Spin-coupled resistance of an antiparallel boundary

Two long layers of the same ferromagnetic metal with opposite magnetisations carry a current perpendicular to their common boundary. The boundary adds the resistance-area product

r = 2β²ρ*L

to the resistance that the same two layers have when their magnetisations are parallel. Here β is the bulk spin asymmetry, ρ* the resistivity scale of the two spin channels, and L the spin diffusion length of the ferromagnet. The model stack is CoFe / spacer / CoFe, with a spacer so thin and clean that it neither resists the current nor flips spins. The resistance r then comes from the ferromagnetic layers, within reach of the spin accumulation at the boundary.

1. Model and conventions

The current flows along z, and the boundary lies at z = 0. The total charge current density J is positive toward +z and is the same at every z. The spin labels ↑ and ↓ refer to one fixed axis throughout the stack. In the left layer (z < 0) the ↑ electrons are the majority electrons; in the right layer (z > 0) the ↓ electrons are.

The majority channel has resistivity 2ρ*(1 − β) and the minority channel 2ρ*(1 + β), with ρ* > 0 and |β| < 1. Therefore

left: ρ↑ = 2ρ*(1 − β), ρ↓ = 2ρ*(1 + β)
right: ρ↑ = 2ρ*(1 + β), ρ↓ = 2ρ*(1 − β).

Two channels in parallel have the resistivity

ρ = ρ↑ρ↓/(ρ↑ + ρ↓) = 4ρ*²(1 − β²)/(4ρ*) = ρ*(1 − β²).

Thus ρ*, which enters r, differs from the ordinary resistivity ρ by the factor 1/(1 − β²).

Let V↑ and V↓ be the electrochemical potentials of the channels, expressed in volts: the electrochemical potential energy of an electron divided by its charge −e. Ohm's law in each channel reads

dV↑/dz = −ρ↑ j↑, dV↓/dz = −ρ↓ j↓, j↑ + j↓ = J.

The spin accumulation is Δ = V↑ − V↓, in volts. Spin flips carry charge from the ↑ channel to the ↓ channel at the rate GΔ per unit volume, with a constant G > 0. Charge conservation in each channel gives

dj↑/dz = −GΔ, dj↓/dz = +GΔ.

Subtract the two Ohm's laws and differentiate once inside a layer:

d²Δ/dz² = −ρ↑ dj↑/dz + ρ↓ dj↓/dz = (ρ↑ + ρ↓)GΔ = 4ρ*GΔ.

The spin accumulation therefore varies over the length

L = 1/√(4ρ*G), or equivalently G = 1/(4ρ*L²).

This is the definition of L used here. Both layers have the same L, because ρ↑ + ρ↓ = 4ρ* in both.

It is convenient to use the spin current s = j↑ − j↓, in the same units as J. Then j↑ = (J + s)/2 and j↓ = (J − s)/2. At the ideal spacer V↑, V↓, j↑ and j↓ are continuous, and so are Δ and s.

The parallel state is the reference. With both magnetisations along the left one, Δ = 0 and s = βJ at every z solve all the equations, since then ρ↑j↑ = ρ↓j↓ = ρ*(1 − β²)J. The resistance-area product of a total length d is ρ*(1 − β²)d, and the boundary adds nothing to it.

2. First derivation: solve for the spin accumulation

Take both layers as semi-infinite.

Step 1: relate s to the slope of Δ. In the left layer

dΔ/dz = −ρ↑j↑ + ρ↓j↓
= −ρ*(1 − β)(J + s) + ρ*(1 + β)(J − s)
= −2ρ*(s − βJ).

In the right layer β changes sign. Hence

left: s = βJ − (1/2ρ*) dΔ/dz
right: s = −βJ − (1/2ρ*) dΔ/dz.

Far from the boundary Δ vanishes, and s tends to βJ on the left and to −βJ on the right. The spin current must change by 2βJ in total, and spin flips have to supply that change.

Step 2: write the solution. The equation d²Δ/dz² = Δ/L² has a growing and a decaying exponential on each side. Boundedness leaves the decaying one, and continuity at z = 0 gives both sides the same amplitude Δ₀:

Δ = Δ₀ exp(−|z|/L).

Step 3: fix the amplitude. The slope of Δ is Δ₀/L just left of the boundary and −Δ₀/L just right of it. Continuity of s requires

βJ − Δ₀/(2ρ*L) = −βJ + Δ₀/(2ρ*L),

so that

Δ₀ = 2βρ*LJ.

Both sides of the continuity condition are then zero: the current at the boundary itself is unpolarised. The profile is s = βJ[1 − exp(z/L)] on the left and s = −βJ[1 − exp(−z/L)] on the right.

Step 4: find the voltage. Define a mean potential W in which each channel is weighted by its conductivity:

W = (V↑/ρ↑ + V↓/ρ↓)/(1/ρ↑ + 1/ρ↓) = (ρ↓V↑ + ρ↑V↓)/(ρ↑ + ρ↓).

Its slope inside either layer follows from Ohm's law:

dW/dz = −(j↑ + j↓)ρ↑ρ↓/(ρ↑ + ρ↓) = −ρ*(1 − β²)J.

So W falls at the same constant rate as in the parallel state. Any additional voltage must appear as a step of W at z = 0. Insert the resistivities:

left: W = (V↑ + V↓)/2 + βΔ/2
right: W = (V↑ + V↓)/2 − βΔ/2.

V↑ and V↓ are continuous at the boundary, but the weights swap. The potential W therefore drops by

W(0⁻) − W(0⁺) = βΔ₀ = 2β²ρ*LJ.

Far from the boundary V↑ = V↓ = W, so this step is the additional voltage between distant points. Division by J gives

r = 2β²ρ*L.

Step 5: check with one channel. The step in W is a result of the weighting; V↑ itself has no step. The same voltage must follow from the field in the ↑ channel. On the left,

ρ↑j↑ = ρ*(1 − β)[1 + β − β exp(z/L)]J,

which exceeds the parallel value ρ*(1 − β²)J by −β(1 − β)ρ*J exp(z/L). On the right the excess is +β(1 + β)ρ*J exp(−z/L). Integration over both layers gives

−β(1 − β)ρ*LJ + β(1 + β)ρ*LJ = 2β²ρ*LJ,

in agreement with Step 4.

3. Second derivation: minimise the dissipated power

This route starts with layers of finite lengths d₁ (left) and d₂ (right). Each outer end touches a contact that holds both channels at one potential, so Δ = 0 at z = −d₁ and at z = d₂. The power dissipated per unit area will give the resistance, without a solution of the differential equation for Δ.

Step 1: write the power. Each channel dissipates ρj² per unit volume. The flip current per unit volume, i = −dj↑/dz, crosses the potential difference Δ = i/G and dissipates i²/G. Per unit area,

P = ∫ (ρ↑j↑² + ρ↓j↓² + i²/G) dz, from −d₁ to d₂.

Step 2: show that P gives the resistance. For the actual currents, ρj² = −j dV/dz in each channel and i²/G = iΔ. Integration by parts gives

P = −[V↑j↑ + V↓j↓] + ∫ (V↑ dj↑/dz + V↓ dj↓/dz) dz + ∫ iΔ dz,

where the bracket is the value at z = d₂ minus the value at z = −d₁. No term arises at z = 0, because potentials and currents are continuous there. The first integral equals −∫ iΔ dz and cancels the second. At each contact both channels share one potential V, so

P = J[V(−d₁) − V(d₂)].

Thus P/J² is the resistance-area product between the contacts.

Step 3: show that the actual currents minimise P. Replace j↑ by j↑ + η and j↓ by j↓ − η, where η(z) is continuous and has a piecewise continuous slope. The total current J is unchanged, and i becomes i − dη/dz. The part of P linear in η is

2∫ (ρ↑j↑ − ρ↓j↓)η dz − 2∫ (i/G)(dη/dz) dz
= −2∫ [(dΔ/dz)η + Δ(dη/dz)] dz
= −2[Δη] = 0,

since Δ vanishes at both contacts. The part quadratic in η is

∫ [(ρ↑ + ρ↓)η² + (dη/dz)²/G] dz,

which is positive unless η = 0. The actual spin current is therefore the unique minimiser of P at fixed J. This is Thomson's principle for the two-channel stack.

Step 4: express P through s. In the left layer

ρ↑j↑² + ρ↓j↓² = (ρ*/2)[(1 − β)(J + s)² + (1 + β)(J − s)²]
= ρ*(J² + s² − 2βJs)
= ρ*(s − βJ)² + ρ*(1 − β²)J².

In the right layer β changes sign. Since i = −(1/2) ds/dz, the flip term is i²/G = ρ*L²(ds/dz)². The terms ρ*(1 − β²)J² add up to the power of the parallel state. With u = s − βJ on the left and v = s + βJ on the right, the excess is

P_ex = ρ* ∫ [u² + L²(du/dz)²] dz + ρ* ∫ [v² + L²(dv/dz)²] dz,

the first integral running from −d₁ to 0 and the second from 0 to d₂.

The two terms in each bracket compete. A quick change of s costs flip power, while a slow change leaves the current with the wrong polarisation over a long distance.

Step 5: complete the square. Let T(z) = tanh[(z + d₁)/L], for which L dT/dz = 1 − T². Then

u² + L²(du/dz)² = (L du/dz − Tu)² + d(LTu²)/dz.

To verify this, expand the right side: the terms in u du/dz cancel, and the terms T²u² + (1 − T²)u² add up to u². Since T(−d₁) = 0,

∫ [u² + L²(du/dz)²] dz ≥ L t₁ u(0)², with t₁ = tanh(d₁/L).

Equality holds when L du/dz = Tu, that is, for u = u(0) cosh[(z + d₁)/L]/cosh(d₁/L). The mirrored argument on the right gives the bound L t₂ v(0)², with t₂ = tanh(d₂/L), and it too can be attained.

Step 6: choose the spin current at the boundary. Let s₀ = s(0), the same on both sides. What remains to be minimised is

ρ*L[t₁(s₀ − βJ)² + t₂(s₀ + βJ)²].

Setting the derivative with respect to s₀ to zero yields

s₀ = βJ(t₁ − t₂)/(t₁ + t₂).

Then s₀ − βJ = −2βJt₂/(t₁ + t₂) and s₀ + βJ = 2βJt₁/(t₁ + t₂). Insertion and division by J² give the additional resistance-area product for finite layers:

r(d₁, d₂) = 4β²ρ*L t₁t₂/(t₁ + t₂).

Step 7: let the layers become long. As d₁/L and d₂/L grow without limit, t₁ and t₂ tend to 1, and

r = 2β²ρ*L.

The opposite limit offers a check. If L grows without limit at fixed d₁ and d₂, then t₁ → d₁/L and t₂ → d₂/L, so r(d₁, d₂) → 4β²ρ*d₁d₂/(d₁ + d₂). Without spin flips the stack is two separate resistors in parallel, with resistance-area products

2ρ*[(1 − β)d₁ + (1 + β)d₂] and 2ρ*[(1 + β)d₁ + (1 − β)d₂].

Their parallel combination minus the parallel-state value ρ*(1 − β²)(d₁ + d₂) is again 4β²ρ*d₁d₂/(d₁ + d₂).

4. A worked model stack

Consider a model CoFe stack with the assumed parameters β = 0.6, ρ* = 150 Ω nm and L = 10 nm. The numbers below belong to this model.

The ordinary resistivity is ρ = ρ*(1 − β²) = 96 Ω nm. For long layers the antiparallel boundary adds

r = 1080 Ω nm².

This equals the resistance-area product of an additional ferromagnet length r/ρ = 2β²L/(1 − β²) = 11.2 nm.

In a square pillar with sides of 50 nm and a uniform current density over its cross-section, the additional resistance is r divided by the area, or 0.432 Ω. At J = 10¹¹ A/m² the spin accumulation at the boundary is Δ₀ = 0.180 mV, and the additional voltage is βΔ₀ = 0.108 mV.

Now let the layers be finite, with d₁ = 30 nm and d₂ = 5 nm, between contacts that hold Δ = 0. The factors are t₁ = 0.995 and t₂ = 0.462, and the additional resistance-area product becomes

r(d₁, d₂) = 682 Ω nm²,

which is 63.1 % of the long-layer value. The thinner layer has the smaller t and therefore contributes the larger term to 1/r(d₁, d₂) = (1/t₁ + 1/t₂)/(4β²ρ*L).

The plot below shows r(d₁, d₂) against the thickness d₂ of the right layer for three thicknesses d₁ of the left layer, with β = 0.6, ρ* = 150 Ω nm and L = 10 nm held fixed. Each curve rises from zero and levels off when d₂ exceeds a few L. Only the curve with the thickest left layer comes close to the long-layer value; a thin left layer keeps the resistance below it, however thick the right layer is.

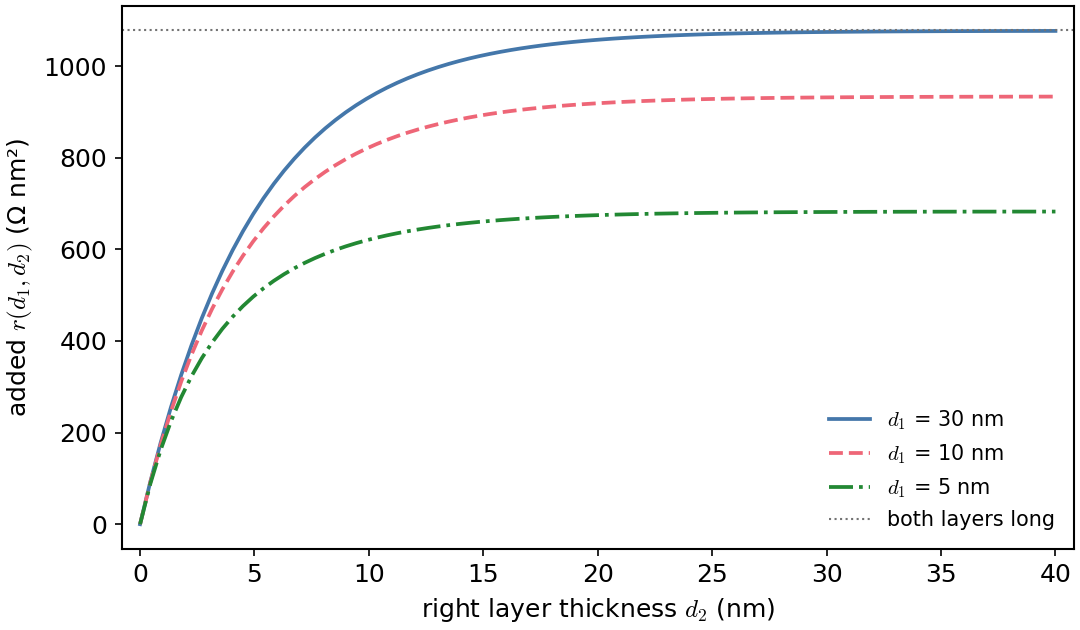

5. What each route assumes

Both routes use the following premises:

• The current and all variations are along z, and the two magnetisations are exactly antiparallel.
• Each spin channel obeys a local Ohm's law, and the flip rate is proportional to Δ.
• The layers have the same ρ*, the same L and the same magnitude of β, all constant within each layer.
• The spacer has zero thickness in the model, no resistance in either channel and no spin flips. V↑, V↓, j↑ and j↓ are therefore continuous across it.

The first route assumes in addition that the layers are semi-infinite and that Δ stays bounded. These premises select the decaying exponentials. The voltage then follows from the continuity of V↑ and V↓ together with the swap of the conductivity weights.

The second route assumes in addition that the contacts hold both channels at a common potential. This reduces the boundary term in the power balance to J times the voltage between the contacts, and makes the boundary term in the minimum principle vanish. Positive ρ↑, ρ↓ and G make the stationary point a minimum. The route yields r(d₁, d₂) for finite layers first, and 2β²ρ*L as its limit when both layers are long compared with L.